Dear colleague,

Two electrons that are held by a point impurity in a quantum wire and repel each other on contact have a closed-shell Hartree--Fock equation that can be solved in closed form. I shall derive for you the orbital, its energy and the total energy, prove that no other doubly occupied orbital gives a lower energy, and find how strong the impurity must be for this state to lie below the state with one electron removed. At the end I put in numbers for a model wire.

\paragraph{Premises and units.}
I take the wire to be infinitely long and both electrons to stay in its lowest transverse mode, so that each is described by a coordinate $X$ along the wire and by its spin. The subband is parabolic with effective mass $m^*$, and its bottom is the zero of energy. The screened repulsion is represented by the contact potential $g\,\delta(X_1-X_2)$, and the impurity, fixed at the origin, by $-\lambda\,\delta(X)$. Both $g$ and $\lambda$ are positive and have the dimension of energy times length. The model contains no further electrons, no applied fields and no spin-dependent forces. Its Hamiltonian is
\begin{equation}
\hat H_{\mathrm{wire}}=\sum_{i=1}^{2}\left[-\frac{\hbar^2}{2m^*}\frac{\partial^2}{\partial X_i^2}-\lambda\,\delta(X_i)\right]+g\,\delta(X_1-X_2).
\end{equation}
I define a length, an energy and a dimensionless impurity strength by
\begin{equation}\label{units}
\ell=\frac{\hbar^2}{m^*g},\qquad E_*=\frac{m^*g^2}{\hbar^2},\qquad Z=\frac{\lambda}{g}.
\end{equation}
Put $X=\ell x$. Since $\delta(\ell x)=\delta(x)/\ell$ and $\hbar^2/(m^*\ell^2)=g/\ell=E_*$, the Hamiltonian in units of $E_*$ becomes
\begin{equation}\label{ham}
\hat H=\hat h_1+\hat h_2+\delta(x_1-x_2),\qquad \hat h=-\frac12\frac{d^2}{dx^2}-Z\,\delta(x).
\end{equation}
This is the one-dimensional delta-function atom. Its ``nuclear charge'' $Z$ is a ratio of two couplings and may be any positive number.

You will need the one-electron problem for comparison. Away from the origin a bound state $\chi$ of $\hat h$ obeys the free equation, so a continuous, decaying solution is proportional to $e^{-q|x|}$ and has energy $-q^2/2$. Integrating the eigenvalue equation across the origin gives $\chi'(0^+)-\chi'(0^-)=-2Z\chi(0)$, which requires $q=Z$. There is thus a single bound state,
\begin{equation}\label{one}
\chi(x)=\sqrt Z\,e^{-Z|x|},\qquad E_1=-\frac{Z^2}{2}.
\end{equation}

\paragraph{The closed-shell energy.}
By the Hartree--Fock state I mean the restricted one, in which both electrons occupy the same spatial orbital $f$ with opposite spins. With $\alpha$ and $\beta$ the two spin functions, the Slater determinant is
\begin{equation}
\Psi=f(x_1)f(x_2)\,\frac{\alpha(1)\beta(2)-\beta(1)\alpha(2)}{\sqrt2},\qquad \int|f|^2\,dx=1.
\end{equation}
Integrals without limits run over the whole line. I call a normalised orbital admissible if it is continuous and has a square-integrable derivative. The derivative of $|f|^2$ is then integrable, so $|f|^2$ has limits at both ends of the line, and normalisation forces these limits to be zero. An admissible orbital is therefore bounded and vanishes at infinity.

The spin factor is normalised and $\hat H$ does not act on it. In the expectation value of \eqref{ham} each electron contributes the kinetic energy $\frac12\int|f'|^2dx$ and the impurity energy $-Z|f(0)|^2$. The repulsion sets $x_1=x_2$ in $|f(x_1)|^2|f(x_2)|^2$. The energy of the determinant is hence
\begin{equation}\label{func}
\mathcal E[f]=\int|f'|^2\,dx-2Z|f(0)|^2+\int|f|^4\,dx .
\end{equation}
I call its three terms $T$, $V$ and $J$, in that order, with the minus sign included in $V$. No exchange term appears, because the two occupied spin orbitals have orthogonal spin functions.

\paragraph{The Hartree--Fock equation.}
I first look for real orbitals $\phi$ that make \eqref{func} stationary; complex orbitals will be included in the proof of the minimum. To keep the norm fixed I vary $\mathcal E-2\varepsilon\int\phi^2dx$, where the factor 2 makes the multiplier $\varepsilon$ the orbital energy of one electron. Replace $\phi$ by $\phi+t\eta$, with $\eta$ real, smooth and zero outside a finite interval. Setting the derivative with respect to $t$ to zero at $t=0$ and dividing by 4 gives
\begin{equation}\label{weak}
\frac12\int\phi'\eta'\,dx-Z\phi(0)\eta(0)+\int\phi^3\eta\,dx-\varepsilon\int\phi\,\eta\,dx=0 .
\end{equation}
The slope of $\phi$ may jump at the origin, so I integrate the first term by parts on each half-line separately:
\begin{equation}
\int\phi'\eta'\,dx=-\int_{x\ne0}\phi''\eta\,dx-\left[\phi'(0^+)-\phi'(0^-)\right]\eta(0).
\end{equation}
Variations that vanish at the origin yield the differential equation
\begin{equation}\label{ode}
-\frac12\phi''+\phi^3=\varepsilon\phi\qquad(x\ne0),
\end{equation}
and the remaining term, proportional to $\eta(0)$, yields the cusp condition
\begin{equation}\label{cusp}
\phi'(0^+)-\phi'(0^-)=-2Z\phi(0).
\end{equation}
Together they state that $(\hat h+\phi^2)\phi=\varepsilon\phi$: each electron moves in the field of the impurity and in the local potential $\phi^2$ of the other electron. Self-consistency has thus been reduced to a nonlinear ordinary differential equation. Multiplying this eigenvalue equation by $\phi$ and integrating gives $\varepsilon=\frac12(T+V)+J$. The total energy $E=T+V+J$ of a stationary orbital is therefore
\begin{equation}\label{double}
E=2\varepsilon-J ,
\end{equation}
where the subtraction removes the repulsion that $2\varepsilon$ counts twice.

\paragraph{The shape of the orbital.}
Multiply \eqref{ode} by $-4\phi'$. The result is a total derivative, so that $\phi'^2-\phi^4+2\varepsilon\phi^2$ is constant on each half-line. For an admissible orbital each of these three terms is integrable, the quartic one because $\phi$ is bounded. A constant that is integrable over a half-line is zero, and so on both sides
\begin{equation}\label{first}
\phi'^2=\phi^2\left(\phi^2-2\varepsilon\right).
\end{equation}
Three properties of the orbital follow from this first integral.

First, $\phi$ has no zero. If it vanished at a point of a half-line, the end at the origin included, then by \eqref{first} its slope would vanish there too. The uniqueness theorem for ordinary differential equations applies to \eqref{ode}, since $\phi''$ is a polynomial in $\phi$, and it would make $\phi$ zero on that whole half-line. Continuity would give $\phi(0)=0$, and the same argument would make $\phi$ zero on the other half-line, contrary to its normalisation. I may therefore choose $\phi>0$.

Second, $\varepsilon$ cannot be positive. A positive continuous function that tends to zero takes arbitrarily small positive values. For $\varepsilon>0$ it would somewhere satisfy $0<\phi^2<2\varepsilon$, and there \eqref{first} would make $\phi'^2$ negative. I can thus write
\begin{equation}
\varepsilon=-\frac{\kappa^2}{2},\qquad \kappa\ge0 .
\end{equation}

Third, $\phi$ is even. The right side of \eqref{first} is now strictly positive, so the slope keeps one sign on each half-line, and because $\phi$ vanishes at infinity it must fall away from the origin on both sides. As a function of the distance $|x|$, each half obeys the same first-order equation, with slope $-\phi\sqrt{\kappa^2+\phi^2}$, and starts from the same value $\phi(0)$. The two halves therefore coincide, and \eqref{cusp} reduces to
\begin{equation}\label{half}
\phi'(0^+)=-Z\phi(0).
\end{equation}

To integrate the first-order equation on $x>0$, put $y=1/\phi$. Then $y'=-\phi'/\phi^2=\sqrt{1+\kappa^2y^2}$. For $\kappa>0$, separation of the variables gives $\operatorname{arsinh}(\kappa y)=\kappa(x+a)$ with a constant of integration $a$, which is positive because $y(0)$ is positive. Inverting this and using the symmetry, I obtain
\begin{equation}\label{orb}
\phi(x)=\frac{\kappa}{\sinh[\kappa(|x|+a)]} .
\end{equation}
For $\kappa=0$ the equation reads $y'=1$, and its solution is $\phi=1/(|x|+a)$.

\paragraph{Fixing the constants.}
The cusp and the norm determine $\kappa$ and $a$. Both conditions are simplest in terms of the local decay constant of \eqref{orb} on $x>0$,
\begin{equation}
u(x)=-\frac{\phi'}{\phi}=\kappa\coth[\kappa(x+a)] .
\end{equation}
The derivative of $\coth$ is $-1/\sinh^2$, and $\coth^2=1+1/\sinh^2$, so that
\begin{equation}\label{urel}
u'=-\phi^2,\qquad \phi^2=u^2-\kappa^2 .
\end{equation}
The cusp condition \eqref{half} says that $u(0)=Z$, that is,
\begin{equation}\label{coth}
\coth(\kappa a)=\frac{Z}{\kappa}.
\end{equation}
As $x$ runs from zero to infinity, $u$ thus falls monotonically from $Z$ to $\kappa$. By the first of the relations \eqref{urel}, the norm is twice this drop:
\begin{equation}
1=2\int_0^\infty\phi^2\,dx=-2\int_0^\infty u'\,dx=2(Z-\kappa).
\end{equation}
It follows that
\begin{equation}\label{eps}
\kappa=Z-\frac12,\qquad \varepsilon=-\frac12\left(Z-\frac12\right)^2 .
\end{equation}
A positive $\kappa$ requires $Z>1/2$. In that range $Z/\kappa$ exceeds 1, so \eqref{coth} has one positive root $a$. Writing the hyperbolic cotangent in exponentials gives $e^{2\kappa a}=(Z+\kappa)/(Z-\kappa)=4Z-1$, and the second of the relations \eqref{urel}, taken at the origin, gives $\phi(0)^2=Z^2-\kappa^2$. Hence
\begin{equation}\label{aval}
a=\frac{\ln(4Z-1)}{2Z-1},\qquad \phi(0)^2=Z-\frac14 .
\end{equation}

The case $\kappa=0$ remains. For $\phi=1/(|x|+a)$ the cusp condition requires $1/a=Z$ and the norm requires $2/a=1$, so this solution occurs at the single value $Z=1/2$, with $a=2$. It is the limit of \eqref{orb} and \eqref{aval} as $Z$ decreases to $1/2$. All cases are now exhausted. For $Z>1/2$ there is one real normalised solution, up to its sign, and it decays exponentially. At $Z=1/2$ there is one that decays as $1/|x|$ and has $\varepsilon=0$. For $Z<1/2$ there is none.

You can read the screening of the impurity directly from \eqref{urel}, whose integrated form is
\begin{equation}\label{screen}
u(x)=Z-\int_0^x\phi(x')^2\,dx' .
\end{equation}
At the impurity the orbital falls off with the bare constant $Z$ of \eqref{one}. Further out, the decay constant is lowered by the probability of finding the other electron between the impurity and the point considered. Each half-line holds half of that electron, which accounts for the $1/2$ in \eqref{eps}.

The same relation gives a measure of size. Let $x_h$ be the distance such that the interval $|x|<x_h$ contains half of the charge. Then \eqref{screen} requires $u(x_h)=Z-1/4$, which in exponentials reads $e^{2\kappa(x_h+a)}=8Z-3$. Dividing by $e^{2\kappa a}=4Z-1$, I find
\begin{equation}\label{size}
x_h=\frac{1}{2Z-1}\,\ln\frac{8Z-3}{4Z-1}.
\end{equation}
For the one-electron state \eqref{one} the corresponding condition is $1-e^{-2Zx}=1/2$, and the distance is $(\ln2)/(2Z)$.

\paragraph{The total energy.}
Since $u$ is monotonic, I can use it as the variable of integration, with $\phi^2dx=-du$. The repulsion becomes the integral of a polynomial:
\begin{equation}
J=2\int_\kappa^Z(u^2-\kappa^2)\,du=\frac23(Z-\kappa)^2(Z+2\kappa).
\end{equation}
With $Z-\kappa=1/2$ and $Z+2\kappa=3Z-1$ this is
\begin{equation}\label{J}
J=\frac Z2-\frac16 .
\end{equation}
Inserting \eqref{eps} and \eqref{J} into \eqref{double} gives $E=-(Z^2-Z+\frac14)-\frac Z2+\frac16$, or
\begin{equation}\label{E}
E=-Z^2+\frac Z2-\frac1{12}.
\end{equation}

The other two parts of the energy can be computed separately. Because $\phi'^2=u^2\phi^2$ on $x>0$, the same substitution gives the kinetic energy, while \eqref{aval} gives the impurity energy:
\begin{equation}\label{TV}
T=2\int_\kappa^Z u^2\,du=Z^2-\frac Z2+\frac1{12},\qquad V=-2Z^2+\frac Z2 .
\end{equation}
Adding \eqref{J} to these reproduces \eqref{E} without the use of \eqref{double}. They also satisfy the virial relation of the model. The normalised orbital $\sqrt s\,\phi(sx)$ has the energy $s^2T+s(V+J)$, which must be stationary at $s=1$. This requires $2T+V+J=0$, or $E=-T$, in agreement with \eqref{E} and \eqref{TV}.

\paragraph{Proof that this is the minimum.}
So far I have shown that $\phi$ is stationary. To compare it with every other closed-shell state, let $f$ be any admissible orbital, real or complex, with no symmetry assumed. Let $p_+$ and $p_-$ be its probabilities on the positive and negative half-lines, and write $p_\pm=(1\pm d)/2$, so that $d$ measures the imbalance. Following the form of \eqref{screen}, define the real, bounded function
\begin{equation}
w(x)=Z\operatorname{sgn}x-\int_0^x|f(x')|^2\,dx' .
\end{equation}
Away from the origin it obeys $w'=-|f|^2$. Its values on the two sides of the origin are $w(0^\pm)=\pm Z$, and its limits at infinity are $w(\pm\infty)=\pm(Z-p_\pm)$. Now consider the non-negative quantity
\begin{equation}\label{S}
S=\int|f'+wf|^2\,dx=\int|f'|^2\,dx+\int w\,\bigl(|f|^2\bigr)'\,dx+\int w^2|f|^2\,dx .
\end{equation}
Integrate the middle term by parts on each half-line. Nothing comes from infinity, where $f$ vanishes, and each side of the origin contributes $-Z|f(0)|^2$. With $w'=-|f|^2$ the result is
\begin{equation}
\int w\,\bigl(|f|^2\bigr)'\,dx=-2Z|f(0)|^2+\int|f|^4\,dx .
\end{equation}
The first two terms on the right of \eqref{S} therefore add up to $\mathcal E[f]$. In the last term the integrand is $-(w^3/3)'$, so its integral is fixed by the end values of $w$:
\begin{equation}
\begin{aligned}
\int w^2|f|^2\,dx&=\frac{Z^3-(Z-p_+)^3}{3}+\frac{Z^3-(Z-p_-)^3}{3}\\
&=Z^2-Z\,(p_+^2+p_-^2)+\frac{p_+^3+p_-^3}{3}.
\end{aligned}
\end{equation}
Here $p_+^2+p_-^2=(1+d^2)/2$ and $p_+^3+p_-^3=(1+3d^2)/4$. The expression thus equals $-E-\frac12(Z-\frac12)d^2$, with $E$ the polynomial \eqref{E}. Substituting in \eqref{S} and rearranging, I arrive at the identity
\begin{equation}\label{bound}
\mathcal E[f]=E+\frac12\left(Z-\frac12\right)d^2+S .
\end{equation}
For $Z>1/2$ neither of the last two terms can be negative. No admissible orbital has an energy below $E$, and the orbital \eqref{orb} attains this value.

The minimum is also unique. Equality requires $S=0$, hence $f'=-wf$, and so $f(x)=f(0)\exp(-\int_0^x w\,dx')$. Since $w$ is real, $f$ is a real function times a constant phase. As a minimiser, this real function is stationary, and I have shown that the real stationary orbital is \eqref{orb} up to sign. Equation \eqref{E} is therefore the exact restricted Hartree--Fock energy of \eqref{ham} for $Z>1/2$, and a lower bound for a closed-shell calculation in any basis of admissible functions.

You can apply the identity to the single basis function $f=\sqrt\zeta\,e^{-\zeta|x|}$ with adjustable exponent $\zeta$. Equation \eqref{func} gives $\mathcal E=\zeta^2-2Z\zeta+\zeta/2$, which is least at $\zeta=Z-1/4$, where
\begin{equation}\label{single}
\mathcal E=-\left(Z-\frac14\right)^2=E+\frac1{48}.
\end{equation}
To obtain the same excess from \eqref{bound}, note that $d=0$ and put $n=\int_0^x f^2dx'$. On $x>0$ one has $f'+wf=(\frac14-n)f$, so that $S=2\int_0^{1/2}(\frac14-n)^2dn=1/48$. The excess is thus the mean square difference between the fixed exponent $\zeta$ and the screened decay constant $Z-n$.

\paragraph{When the second electron is bound.}
The existence of the orbital does not settle whether the pair lies below the energy $E_1$ of one electron on the impurity and the other at the bottom of the subband. That energy can be approached with determinants. Put a spin-up electron in $\chi$ and a spin-down electron in the normalised orbital $\sqrt s\,e^{-s|x|}$. There is again no exchange term, and the energy is
\begin{equation}\label{open}
E_1+\frac{s^2}{2}-Zs+\frac{Zs}{Z+s},
\end{equation}
where the last three terms are the kinetic energy of the second electron, its attraction to the impurity, and the integral of the product of the two densities. As $s$ tends to zero, the second electron spreads over the whole wire and \eqref{open} tends to $E_1$.

I therefore define the Hartree--Fock removal energy as $I=E_1-E$. From \eqref{one}, \eqref{eps} and \eqref{E},
\begin{equation}\label{I}
I=\frac{Z^2}{2}-\frac Z2+\frac1{12}=\frac{\kappa^2}{2}-\frac1{24}.
\end{equation}
For positive $\kappa$ this is positive if and only if $\kappa>1/(2\sqrt3)$. The closed-shell state thus lies below $-Z^2/2$ if and only if
\begin{equation}\label{Zc}
Z>Z_c=\frac12\left(1+\frac1{\sqrt3}\right)\approx 0.789.
\end{equation}
The other root of the quadratic, $(1-1/\sqrt3)/2$, is smaller than $1/2$ and lies outside the range in which the orbital exists.

The gap between the two thresholds $1/2$ and $Z_c$ comes from the relaxation of the electron that stays behind. If that electron were frozen in $\phi$, its energy would be $\frac12(T+V)=\varepsilon-J$. By \eqref{double} the cost of removing its partner would then be $(\varepsilon-J)-E=-\varepsilon$, which is Koopmans' theorem for this model. But \eqref{eps} and \eqref{J} give
\begin{equation}\label{relax}
\varepsilon-J=-\frac{Z^2}{2}+\frac1{24},\qquad I=-\varepsilon-\frac1{24}.
\end{equation}
The remaining electron gains $1/24$, independently of $Z$, by contracting from $\phi$ to $\chi$. For $1/2<Z<Z_c$ this gain exceeds $-\varepsilon$, so that the orbital energy is negative although removing an electron lowers the total energy. In that interval the determinant \eqref{open} with sufficiently small $s$ lies below $E$, and the best closed-shell determinant is not the best of all determinants.

The removal energy $I$, in units of $E_*$, is plotted against the impurity strength $Z$ together with Koopmans' value $-\varepsilon$. You can see that $-\varepsilon$ rises from zero at $Z=1/2$, where the orbital first exists, while $I$ runs $1/24$ below it throughout and becomes positive only beyond $Z_c\approx 0.789$.

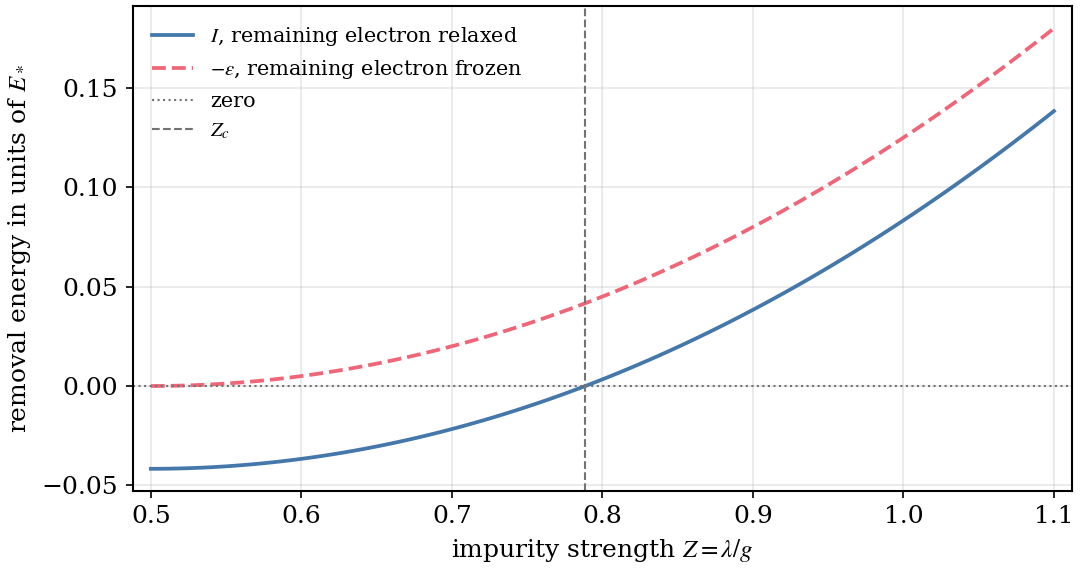

The variational principle relates these statements to the full Hamiltonian \eqref{ham}, whose lowest energy, for $Z>1/2$, cannot exceed $E$. For $Z>Z_c$ the model therefore binds two electrons, with a removal energy of at least $I$. For $1/2<Z\le Z_c$ the upper bound $E$ is not below $E_1$, and it neither establishes nor excludes the binding of the second electron.

\paragraph{The result in laboratory units.}
Multiplying the energies by $E_*$ and using \eqref{units}, I can give you the orbital energy and the total energy in terms of the two couplings:
\begin{equation}
\varepsilon E_*=-\frac{m^*}{2\hbar^2}\left(\lambda-\frac g2\right)^2,\qquad
E\,E_*=-\frac{m^*}{\hbar^2}\left(\lambda^2-\frac{\lambda g}{2}+\frac{g^2}{12}\right).
\end{equation}
The number of electrons per unit length is $2\phi(X/\ell)^2/\ell$. These results hold under the premises I have used: two electrons in one parabolic subband of an infinite wire, contact forms for both interactions, a single closed-shell determinant, and $\lambda>g/2$.

\paragraph{A model wire.}
Consider a model semiconductor wire with the assumed parameters $m^*=0.1\,m_e$, where $m_e$ is the free-electron mass, $g=80$~meV\,nm for the screened repulsion, and $\lambda=100$~meV\,nm for the impurity. All the numbers that follow belong to this model. Equation \eqref{units} gives
\begin{equation}
\ell=9.52\ \mathrm{nm},\qquad E_*=8.40\ \mathrm{meV},\qquad Z=1.25,
\end{equation}
so that $Z$ lies above $Z_c$. From \eqref{eps} and \eqref{aval}, the orbital has $\kappa=0.750$ and $a=0.924$.

Its tail decays over the length $\ell/\kappa=12.7$~nm, whereas a single electron on the same impurity has the decay length $\ell/Z=7.62$~nm. By \eqref{size}, half of the charge of the pair lies within 3.55~nm of the impurity, compared with 2.64~nm for the single electron. The density of the pair at the impurity is 0.210 electrons per nanometre.

The kinetic energy is $8.57$~meV, the impurity energy is $-21.00$~meV, and the repulsion is $3.85$~meV. They add up to the Hartree--Fock energy $-8.57$~meV. The best single exponential, \eqref{single}, lies 0.17~meV higher. One electron alone has the energy $-6.56$~meV, and the orbital energy of the pair is $-2.36$~meV. Subtracting the relaxation energy of 0.35~meV from the magnitude of the orbital energy, as \eqref{relax} prescribes, leaves
\begin{equation}
I\,E_*=2.01\ \mathrm{meV}.
\end{equation}

If you weaken the impurity at fixed $g$, this removal energy passes through zero at $\lambda=63.1$~meV\,nm, while the exponentially decaying orbital persists until $\lambda$ reaches 40~meV\,nm. At the assumed strength of 100~meV\,nm the model impurity binds both electrons, and you must supply at least 2.01~meV to lift one of them to the bottom of the subband.